Fidelity susceptibility at a quantum critical point

1. Ground-state overlap and the sum over states

Consider a lattice of N = L^d sites in d dimensions, with periodic boundary conditions and a finite number of states per site. Its translation-invariant Hamiltonian is

H(g) = H₀ + gV,  V = Σ_r v(r),  (1)

where g is a real parameter and v(r) is a bounded Hermitian operator that acts in a fixed neighbourhood of the site r. The temperature is zero. Lengths are measured in lattice constants, energies in units of a fixed coupling in H₀, and ħ = 1, so that g, energies and times are pure numbers. The orthonormal eigenstates of H(g) are |n⟩, with energies E_n. We assume that the ground state |0⟩ is nondegenerate at each finite L for the values of g considered. Since H(g) is then a finite Hermitian matrix with a simple lowest eigenvalue, E₀ is analytic in g, and the normalised vector |0⟩ can be chosen analytic as well.

The fidelity is the modulus of the overlap of the ground states at two values of the parameter:

F(g, δ) = |⟨0(g)|0(g + δ)⟩|.  (2)

We expand it in δ at fixed L. With a prime for d/dg,

⟨0(g)|0(g + δ)⟩ = 1 + δ⟨0|0′⟩ + (δ²/2)⟨0|0″⟩ + O(δ³).

Differentiating the normalisation ⟨0|0⟩ = 1 once gives Re⟨0|0′⟩ = 0, and differentiating it twice gives Re⟨0|0″⟩ = −⟨0′|0′⟩. The linear term therefore drops out of the squared modulus, which becomes

F² = 1 − δ²(⟨0′|0′⟩ − |⟨0|0′⟩|²) + O(δ³).

Taking the square root, we obtain

F = 1 − χ_F δ²/2 + O(δ³),  χ_F = ⟨0′|0′⟩ − |⟨0|0′⟩|².  (3)

This defines the fidelity susceptibility χ_F and fixes its normalisation. It does not depend on the phase chosen for |0(g)⟩, because F does not.

Inserting the complete set of eigenstates into ⟨0′|0′⟩ gives Σ_n |⟨n|0′⟩|², and the term n = 0 cancels the second term of χ_F. To find the remaining components, differentiate the eigenvalue equation H|0⟩ = E₀|0⟩:

(H − E₀)|0′⟩ = (E₀′ − V)|0⟩.

Projection on an excited state ⟨n| removes the term in E₀′ and leaves

⟨n|0′⟩ = −⟨n|V|0⟩/(E_n − E₀),  n ≠ 0.  (4)

Hence

χ_F = Σ_{n≠0} |⟨n|V|0⟩|²/(E_n − E₀)².  (5)

Each term is non-negative. If a symmetry operator commutes with both H₀ and V, the matrix elements of V between its different eigenspaces vanish, and the sum can be restricted to the symmetry sector of the ground state.

2. Representation by a correlation function

To find how (5) depends on L, we express it through a correlation function. Define the imaginary-time evolution V(τ) = e^(Hτ) V e^(−Hτ) for τ ≥ 0, and let angular brackets denote the ground-state average. Inserting the eigenstates between the two operators gives

C(τ) = ⟨V(τ)V⟩ − ⟨V⟩² = Σ_{n≠0} |⟨n|V|0⟩|² e^(−(E_n − E₀)τ).  (6)

The subtraction of ⟨V⟩² has removed the term n = 0. For a > 0 one has ∫₀^∞ τ e^(−aτ) dτ = 1/a². The sum in (6) is finite and can be integrated term by term, so comparison with (5) shows that χ_F = ∫₀^∞ τ C(τ) dτ.

Now introduce the local connected correlation function

G(r, τ) = ⟨v(r, τ) v(0, 0)⟩ − ⟨v⟩².

By translation invariance the double sum over sites in C(τ) equals N times a single sum over separations. Thus

χ_F/L^d = Σ_r ∫₀^∞ τ G(r, τ) dτ.  (7)

3. Scaling near a continuous transition

Let the infinite system have a continuous quantum phase transition at g = g_c, and put λ = g − g_c. We adopt three premises.

(a) The transition is governed by a renormalisation-group fixed point. A change of scale by a factor b maps r to r/b and τ to τ/b^z, where z > 0 is the dynamic exponent. The parameter λ is the relevant variable, and the correlation length behaves as ξ ∝ |λ|^(−ν). Any other relevant variable is zero, by symmetry or by tuning.

(b) At separations beyond a fixed microscopic scale, v − ⟨v⟩ acts as a scaling field of dimension Δ, and sums over sites may be replaced by integrals. The scaling part of G is finite at nonzero separation, and its integral over r is nonzero. Irrelevant variables are not dangerous, meaning that they can be set to zero in this scaling part, and we set them to zero to obtain the leading behaviour.

(c) For λ ≠ 0, G has a limit as L → ∞ and decays exponentially at distances beyond ξ and times beyond a scale proportional to ξ^z.

The dimension Δ follows from the other exponents. In the imaginary-time action, the departure from criticality is the term λ ∫ d^d r dτ v. Write r = b r̃, τ = b^z τ̃ and v = b^(−Δ) ṽ. The term keeps its form in the new variables, with the coupling

λ̃ = b^(d + z − Δ) λ.

The correlation length in the new units is ξ/b. Since ξ ∝ |λ|^(−ν), this requires λ̃ = b^(1/ν) λ. Equating the two exponents gives

Δ = d + z − 1/ν.  (8)

The function G contains two factors of v, so its scaling part obeys

G(r, τ; λ, L) = b^(−2Δ) G(r/b, τ/b^z; b^(1/ν) λ, L/b).  (9)

Before using (9) in (7), we must find which separations control the integral. Define the space-time distance ρ = max(|r|, τ^(1/z)), which goes to ρ/b under the change of scale. The measure d^d r τ dτ assigns to the region of distances below ρ a weight proportional to ρ^(d + 2z), so a shell of thickness dρ has a weight proportional to ρ^(d + 2z − 1) dρ. For ρ much smaller than both ξ and L, the choice b = ρ in (9) shows that G is ρ^(−2Δ) times a function of direction in space-time. The shell therefore contributes to (7) an amount proportional to

ρ^(κ − 1) dρ,  κ = d + 2z − 2Δ = 2/ν − d,  (10)

where (8) was used in the last step. The dynamic exponent has cancelled.

The sign of κ separates three cases. If dν > 2, then κ < 0, the integral over shells converges at its upper end, and χ_F/L^d stays bounded at the transition. If dν = 2, the integral is logarithmic. If dν < 2, then κ > 0 and the integral grows as a power of its upper limit. From here on we assume

dν < 2.

The integral of ρ^(κ − 1) then converges at ρ = 0, and extending the scaling form of G down to zero separation changes (7) by a bounded amount. The true contribution of the microscopic region is bounded too, because v is a bounded operator and the region has a fixed size. The divergent part of χ_F/L^d is consequently the continuum integral

X(λ, L) = ∫ d^d r ∫₀^∞ dτ τ G(r, τ; λ, L),

taken over the periodic box with the scaling part of G as integrand.

Insert (9) and change to the variables r/b and τ/b^z. The spatial measure supplies a factor b^d, the measure τ dτ supplies b^(2z), and G supplies b^(−2Δ). Their product is b^κ, so

X(λ, L) = b^κ X(b^(1/ν) λ, L/b).  (11)

The factor b is arbitrary. Choose b = L, define Φ(y) = X(y, 1), and multiply by L^d. Since d + κ = 2/ν,

χ_F ≃ L^(2/ν) Φ(y),  y = λ L^(1/ν).  (12)

The sign ≃ denotes the leading term, here for L → ∞ at fixed y. The function Φ is positive, because C(τ) ≥ 0 by (6) and the scaling part does not vanish by premise (b). At the critical point,

χ_F ≃ Φ(0) L^(2/ν).  (13)

As 2/ν > d, this grows faster than the number of sites.

Away from the critical point choose b = |λ|^(−ν) in (11). With −νκ = dν − 2 this gives

X(λ, L) = |λ|^(dν − 2) X(±1, L|λ|^ν),

where the sign is that of λ. The second argument is proportional to L/ξ. By premise (c) the integral has a finite limit A_± = X(±1, ∞) when this argument becomes large. Therefore

χ_F ≃ A_± L^d |λ|^(dν − 2)  for 1 ≪ ξ ≪ L.  (14)

Here χ_F is proportional to the number of sites, with a coefficient that diverges as λ → 0. Equations (12) and (14) agree if Φ(y) → A_± |y|^(dν − 2) for y → ±∞: the powers of L then combine to 2/ν + (dν − 2)/ν = d. The crossover between (13) and (14) takes place at a fixed value of |y|, so the critical window has a width proportional to L^(−1/ν).

The same power governs the fidelity itself. To second order in δ, equation (3) says that the step which lowers F by a prescribed small amount η is δ = (2η/χ_F)^(1/2). For a step starting at g_c, equation (13) turns this into

δ ≃ [2η/Φ(0)]^(1/2) L^(−1/ν).  (15)

4. The transverse-field Ising model and its ground state in one dimension

On a hypercubic lattice the transverse-field Ising model is

H = −Σ_⟨ij⟩ σˣ_i σˣ_j − g Σ_j σᶻ_j,  g > 0,  (16)

where the σ are Pauli matrices and each nearest-neighbour bond is counted once. It has the form (1) with v = −σᶻ. The parity P = Π_j σᶻ_j commutes with both terms.

The ground state meets the premise of section 1. Use the basis of products of σˣ eigenstates, with phases such that σᶻ flips a spin with matrix element +1. The bond term is diagonal, the nonzero off-diagonal elements of H equal −g, and repeated single flips connect any two basis states. By the Perron–Frobenius theorem the ground state of a finite lattice is nondegenerate and has positive amplitudes. The operator P permutes the basis states, so it cannot reverse the sign of such a vector, and the ground state has P = +1. States with P = −1 do not contribute to (5), however close their energies lie to E₀.

For d = 1 we can evaluate χ_F without the scaling premises. Take a ring of N = L sites, with N even and at least 4. The Jordan–Wigner transformation introduces fermion operators c_j, with occupation numbers n_j = c_j† c_j, through

σᶻ_j = 1 − 2n_j,  σˣ_j = (c_j† + c_j) Π_{l<j} (1 − 2n_l).

Using (c_j† + c_j)(1 − 2n_j) = c_j† − c_j, we find for j < N

σˣ_j σˣ_{j+1} = (c_j† − c_j)(c_{j+1}† + c_{j+1}).

For the bond that closes the ring, σˣ_N = (c_N† − c_N)P. Since P anticommutes with c₁ and c₁†,

σˣ_N σˣ_1 = −(c_N† − c_N)(c₁† + c₁)P.

In the sector P = +1 this has the same form as the other bonds if we set c_{N+1} = −c₁. The Fourier expansion c_j = N^(−1/2) Σ_k e^(ikj) c_k then runs over the momenta

k = ±(2m − 1)π/N,  m = 1, …, N/2.

The hopping terms of H become −2 Σ_k cos k c_k† c_k. The pair terms follow from Σ_j c_j† c_{j+1}† = Σ_{k>0} 2i sin k c_k† c_{−k}†, and the field term is 2g Σ_k c_k† c_k − gN. Because the cosines of the positive momenta sum to zero, the constant can be distributed among the pairs (k, −k):

H = Σ_{k>0} [2(g − cos k)(c_k† c_k + c_{−k}† c_{−k} − 1) − 2i sin k (c_k† c_{−k}† − c_{−k} c_k)].  (17)

The terms for different k > 0 commute. In each of them the two singly occupied states have energy zero. The empty state |vac⟩ and the pair state i c_k† c_{−k}†|vac⟩ are coupled, and in this basis the term is the matrix, written row by row,

H_k = −2 [[g − cos k, sin k], [sin k, −(g − cos k)]].  (18)

Introduce D_k = 1 + g² − 2g cos k and an angle 0 < θ_k < π by

cos θ_k = (g − cos k)/√D_k,  sin θ_k = (sin k)/√D_k.  (19)

The eigenvalues of (18) are ±ε_k with ε_k = 2√D_k, and the lower one has the eigenvector (cos(θ_k/2), sin(θ_k/2)). The lowest state of (17) is thus

|0⟩ = Π_{k>0} [cos(θ_k/2) + i sin(θ_k/2) c_k† c_{−k}†] |vac⟩.

It contains even numbers of fermions, so it lies in the sector P = +1 and is the ground state of the spin chain.

The spectrum also fixes the exponents. We have ε_k = 2[(g − 1)² + 4g sin²(k/2)]^(1/2), so the gap of the infinite chain closes at g_c = 1. For small k and λ this becomes 2(λ² + k²)^(1/2). Replacing k by bk and λ by bλ multiplies it by b, which identifies z = 1 and ν = 1.

5. Fidelity susceptibility of the chain

The overlap of two such product states is the product of the overlaps of their factors:

F = Π_{k>0} cos[(θ_k(g + δ) − θ_k(g))/2].

Each factor equals 1 − δ²(θ_k′)²/8 + O(δ³), so (3) gives χ_F = (1/4) Σ_{k>0} (θ_k′)². Differentiating cot θ_k = (g − cos k)/sin k and using (19), we find θ_k′ = −(sin k)/D_k. Hence

χ_F = (1/4) Σ_{k>0} sin²k/(1 + g² − 2g cos k)².  (20)

This sum has a closed form. The N numbers e^(ik) are the Nth roots of −1, so the product of g − e^(ik) over all momenta is g^N + 1. Combining the factors for k and −k gives

Π_{k>0} D_k = g^N + 1.  (21)

Put u = ln g and w_k = cosh u − cos k, so that D_k = 2g w_k and g^N + 1 = 2g^(N/2) cosh(Nu/2). The factors g^(N/2) cancel from (21), and its logarithm reads

Σ_{k>0} ln w_k = ln cosh(Nu/2) + a constant independent of u.

Differentiating once and twice with respect to u gives

Σ_{k>0} (sinh u)/w_k = (N/2) tanh(Nu/2),  (22)

Σ_{k>0} [(cosh u)/w_k − (sinh²u)/w_k²] = (N²/4) sech²(Nu/2).  (23)

To bring (20) into these terms, substitute cos k = cosh u − w_k in sin²k = 1 − cos²k. This yields

(sin²k)/w_k² = [(cosh u)/w_k − (sinh²u)/w_k²] + (cosh u)/w_k − 1.

The bracket is summed by (23). The next term is summed by (22) multiplied by coth u, and the last contributes −N/2. Restoring the factor 1/(16g²), which comes from the 1/4 in (20) and from D_k² = 4g²w_k², we obtain

χ_F = [1/(16g²)] [(N²/4) sech²(Nu/2) + (N/2)(coth u tanh(Nu/2) − 1)].  (24)

At g = 1 the value follows by continuity of (20). As u → 0, coth u tanh(Nu/2) tends to N/2, and the second square bracket tends to N²/4 + N²/4 − N/2. Therefore

χ_F = N(N − 1)/32  at g = 1.  (25)

At fixed g ≠ 1 and N → ∞, the term with sech² vanishes exponentially and coth u tanh(Nu/2) tends to coth|u|. Now coth|u| − 1 = 2/(e^(2|u|) − 1), and e^(2|u|) equals 1/g² for g < 1 and g² for g > 1. In this limit

χ_F/N = 1/[16(1 − g²)]  for g < 1,
χ_F/N = 1/[16g²(g² − 1)]  for g > 1.  (26)

These results have the forms derived in section 3 with d = ν = 1. The leading term of (25) is N²/32, as (13) requires, with Φ(0) = 1/32. Near g = 1 both lines of (26) behave as 1/(32|λ|), as (14) requires, with A_+ = A_− = 1/32.

The whole scaling function follows by letting N → ∞ in (24) at fixed y = Nλ. Then g → 1, Nu → y and (coth u)/N → 1/y, so χ_F/N² tends to

Φ(y) = (1/64)[sech²(y/2) + (2/y) tanh(y/2)].  (27)

This function equals 1/32 in the limit y → 0 and approaches 1/(32|y|) for large |y|. It joins the critical and the off-critical laws and establishes (12) for the chain.

The scaled susceptibility χ_F/N² from (24) is plotted against y = Nλ on the side g > 1, for rings of N = 16, 32 and 128 sites, together with the limit (27). As N grows the curves approach Φ(y) from below, most slowly at large y, where λ = y/N is no longer small. On the logarithmic axes Φ(y) bends from the plateau Φ(0) to the straight line of the off-critical law A_+/y, and the crossover lies at y of order one.

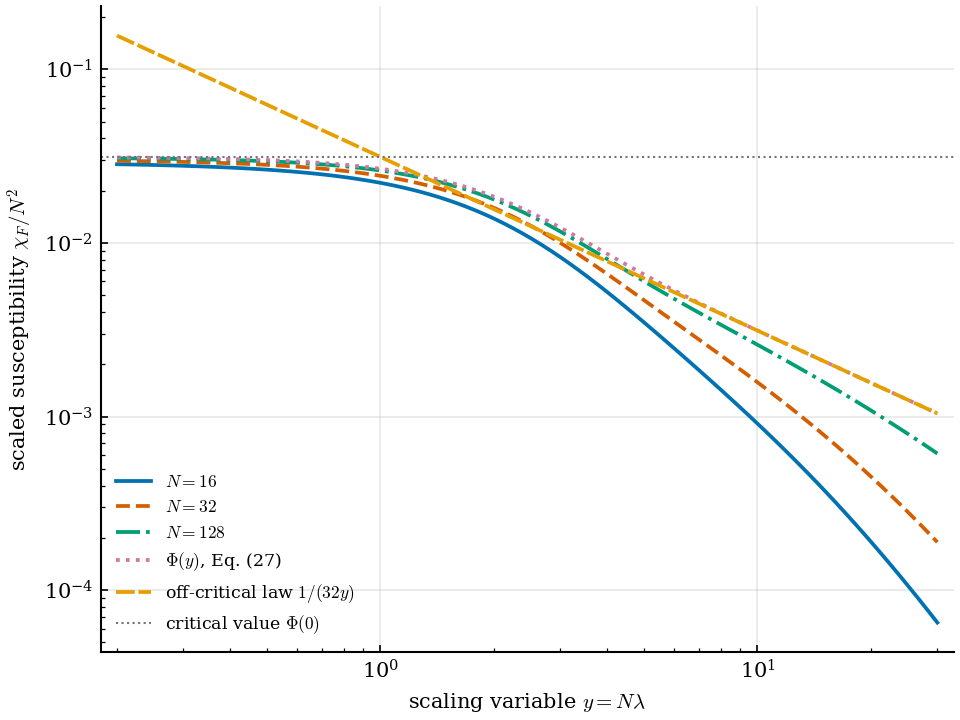

6. Numerical illustration: the square lattice

Take the model (16) on a periodic L × L square lattice, so that d = 2 and N = L². We assume that its critical point satisfies premises (a) to (c), and take ν = 0.630 as given. Then dν = 1.26, which is below 2, and (13) and (14) apply:

χ_F ≃ Φ(0) L^3.17 and χ_F/N ≃ Φ(0) L^1.17 at g = g_c,

χ_F/N ≃ A_± |λ|^(−0.740) for 1 ≪ ξ ≪ L.

We evaluate ratios of these leading terms, for which g_c, z and the amplitudes are not needed. The table gives χ_F and χ_F/N at the critical point, together with the step δ of (15) for a fixed loss of fidelity. Each entry is divided by its value at L = 16.

L | χ_F ratio | χ_F/N ratio | δ ratio
32 | 9.03 | 2.26 | 0.333
64 | 81.5 | 5.10 | 0.111
128 | 736 | 11.5 | 0.0369

Suppose that a step away from g_c lowers the fidelity of the lattice with L = 16 by η = 0.0001. To second order in δ, the same step lowers the fidelity of the lattice with L = 64 by 0.00815. A susceptibility proportional to the number of sites would give the smaller loss 0.00160. To restore the original loss on the larger lattice, the step must be reduced by a factor of 9.03.

Off the critical point, let |λ| decrease from 0.1 to 0.01 on one side of the transition, with L ≫ ξ throughout. The correlation length grows by a factor of 4.27, and by (14) the susceptibility per site grows by a factor of 5.50. The second factor is the first raised to the power κ = 1.17, the same power that relates the χ_F/N column of the table to the ratio of sizes. The susceptibility per site thus grows as ξ^κ while ξ ≪ L, and as L^κ at the critical point.